**Current exponent between one and two from void nucleation followed by growth**

**Statement**

Let a solder joint fail in two successive stages at a fixed joint temperature. A void nucleates in the time t_nuc = a/j² and then grows to an open in the time t_grow = b/j, where j is the current density. The local current exponent of the total life t = t_nuc + t_grow, defined by n = −d ln t/d ln j, is

n = 1 + t_nuc/(t_nuc + t_grow) = 1 + 1/(1 + j/j*), with j* = a/b.  (1)

It has these properties:

• 1 < n < 2 at every finite j > 0.
• n falls steadily as j rises. It tends to 2 for j → 0 and to 1 for j → ∞, as long as both laws hold there.
• n = 3/2 at j = j*, where the two stages take equal times.
• A power law fitted at high current and extended to lower current with a constant exponent gives too short a life.

**Premises and conventions**

1. The current density j is a positive magnitude, held constant during the life of a joint.
2. Growth starts when nucleation is complete, so the two times add.
3. The coefficients a and b are positive and do not depend on j. They may depend on temperature, joint geometry and solder composition, all of which are the same at every current compared.
4. The Ni barriers stay intact, and the life ends when the void opens the joint. No other failure process competes.

Logarithms are natural. The logarithm of j or t means that of its ratio to a fixed unit, which drops out of every derivative and difference below.

**Proof of the exponent**

By premises 2 and 3 the total life is

t(j) = a/j² + b/j.  (2)

Since d ln t/d ln j = (j/t) dt/dj, the derivative needed is

dt/dj = −2a/j³ − b/j².

Multiplication by −j/t gives

n = (2a/j² + b/j)/t = (2 t_nuc + t_grow)/(t_nuc + t_grow).

The exponent is thus the average of the stage exponents 2 and 1, each weighted by the share of life spent in its stage. Splitting the numerator into (t_nuc + t_grow) + t_nuc gives the first form of (1). The ratio of the stage times is

t_grow/t_nuc = (b/j)/(a/j²) = bj/a = j/j*,

and dividing numerator and denominator of t_nuc/(t_nuc + t_grow) by t_nuc gives the second form.

Both stage times are positive, so t_nuc/t lies strictly between 0 and 1, and n lies strictly between 1 and 2. Setting j = j* in (1) gives n = 3/2. Equation (1) can also be read backwards:

t_nuc/t = n − 1,  t_grow/t = 2 − n.  (3)

A local exponent therefore fixes the shares of nucleation and growth at that current.

**Direction of the change with current**

Put u = j/j*. Then n = 1 + 1/(1 + u), and

dn/d ln j = u dn/du = −u/(1 + u)² = −(n − 1)(2 − n).  (4)

The last step uses n − 1 = 1/(1 + u) and 2 − n = u/(1 + u). Both factors are positive, so n decreases as j increases. For u → 0 the exponent tends to 2, and for u → ∞ it tends to 1.

The stage times show why. Lowering j lengthens nucleation as 1/j² but growth as 1/j. Nucleation thus takes a growing share of the life at low current, and growth takes a growing share at high current.

**Exponent from two lifetimes**

Let t₁ and t₂ be the lives at j₁ < j₂. The exponent of the power law through both points is

N = ln(t₁/t₂)/ln(j₂/j₁).

Integrating the definition of n over ln j from ln j₁ to ln j₂ gives ln(t₁/t₂), so N is the average of n over that interval. Because n decreases with j,

n(j₂) < N < n(j₁).  (5)

Writing (2) as t = (a + bj)/j² gives the closed form

N = 2 − ln[(a + bj₂)/(a + bj₁)]/ln(j₂/j₁).

The same two lives determine the coefficients. Multiplying (2) by j² gives the straight line j²t = a + bj. Its slope and intercept are

b = (j₂²t₂ − j₁²t₁)/(j₂ − j₁),
a = j₁j₂(j₁t₁ − j₂t₂)/(j₂ − j₁).  (6)

The intercept follows from a = j₁²t₁ − bj₁ after the terms in j₁³t₁ cancel. The condition a > 0 requires j₁t₁ > j₂t₂, which is N > 1. The condition b > 0 requires j₂²t₂ > j₁²t₁, which is N < 2. Two lives with N outside this range contradict at least one premise.

**Extrapolation to a lower current**

Let j < j₁ < j₂. Integrating n from ln j to ln j₁ gives ln[t(j)/t₁]. Throughout the interior of this interval n exceeds n(j₁) and stays below 2. With (5) this yields

t₁(j₁/j)^N < t₁(j₁/j)^n(j₁) < t(j) < t₁(j₁/j)².  (7)

Here n(j₁) in the second expression is the exponent of j₁/j. Extending the fitted exponent N, or the local exponent at j₁, underestimates the life at j. Extending with exponent 2 overestimates it.

**Role of the fixed temperature**

Suppose instead that a and b share the factor exp(Q/kT), with activation energy Q > 0 and Boltzmann constant k. Let Joule heating raise the joint temperature from T_s to T = T_s + rj², with r > 0 and T_s constant. Then ln t gains the term Q/(kT). Since dT/d ln j = 2rj² = 2(T − T_s), the apparent exponent is

n_app = n + 2Q(T − T_s)/(kT²).  (8)

The added term is positive. An apparent exponent above 2 can thus arise although both stage laws hold at each fixed temperature. Equations (1) to (7) apply to lives compared at the same joint temperature T.

**Numerical illustration: a model Sn-Ag joint with Ni barriers**

Two groups of identical model joints are held at the same joint temperature of 423 K. The given lives, made up for this exercise, are:

• t₁ = 3.6 × 10⁶ s at j₁ = 10000 A/cm²
• t₂ = 1.5 × 10⁶ s at j₂ = 20000 A/cm²

The power law through the two points has N = 1.26. From (6),

a = 1.20 × 10¹⁴ A² s/cm⁴,
b = 2.40 × 10¹⁰ A s/cm²,

and the stages take equal times at j* = 5000 A/cm².

The life is now sought at j = 2000 A/cm² and the same joint temperature, with both laws taken to hold down to this current. Equations (1) and (2) give:

| j (A/cm²) | t_nuc (s) | t_grow (s) | t (s) | n |
|---|---|---|---|---|
| 20000 | 3.00 × 10⁵ | 1.20 × 10⁶ | 1.5 × 10⁶ | 1.20 |
| 10000 | 1.20 × 10⁶ | 2.40 × 10⁶ | 3.6 × 10⁶ | 1.33 |
| 2000 | 3.00 × 10⁷ | 1.20 × 10⁷ | 4.20 × 10⁷ | 1.71 |

From the highest to the lowest current, the share of life spent in nucleation rises from 20 % to 71.4 %, and n rises with it.

The local current exponent n is plotted against j for the model joint at 423 K, with a and b fixed by the two given lives and both laws taken to hold over the whole range. It falls from near 2 to near 1 and passes 3/2 at j*. At every current below j₁ it lies above the constant exponent N = 1.26 of the fitted power law, which therefore gives too short a life there.

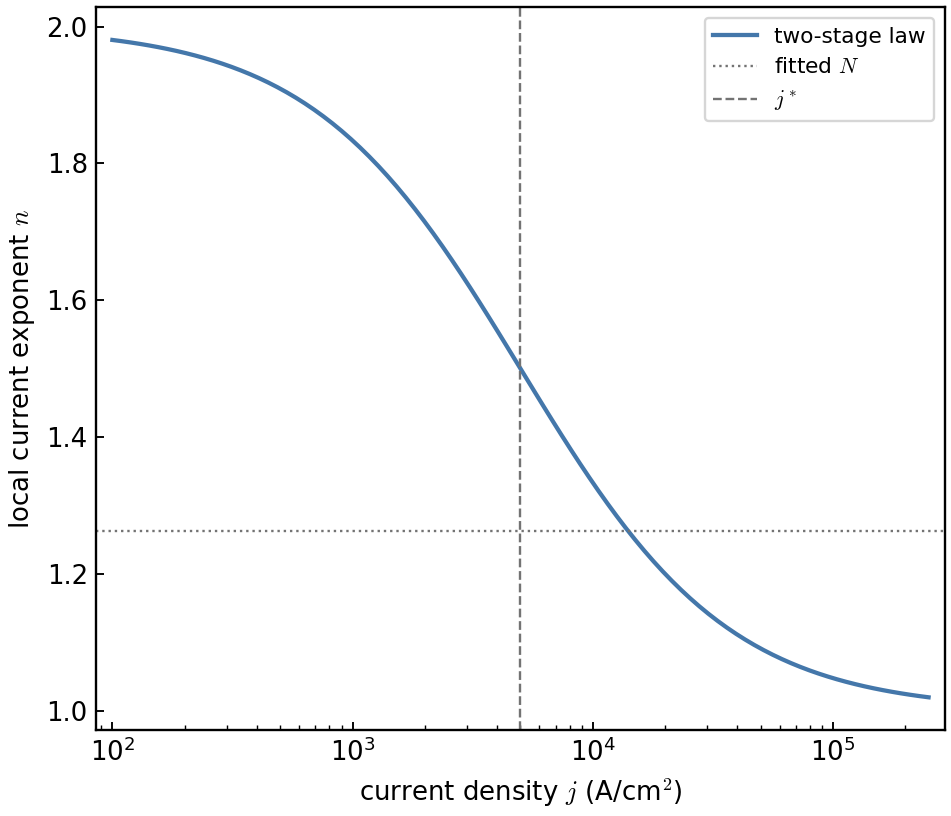

Extending the fitted power law with constant N would give 2.75 × 10⁷ s at the lowest current. The two-stage law gives 4.20 × 10⁷ s, longer by a factor of 1.53. The local exponent at j₁ would give 3.08 × 10⁷ s, and exponent 2 would give 9.00 × 10⁷ s, in the order required by (7).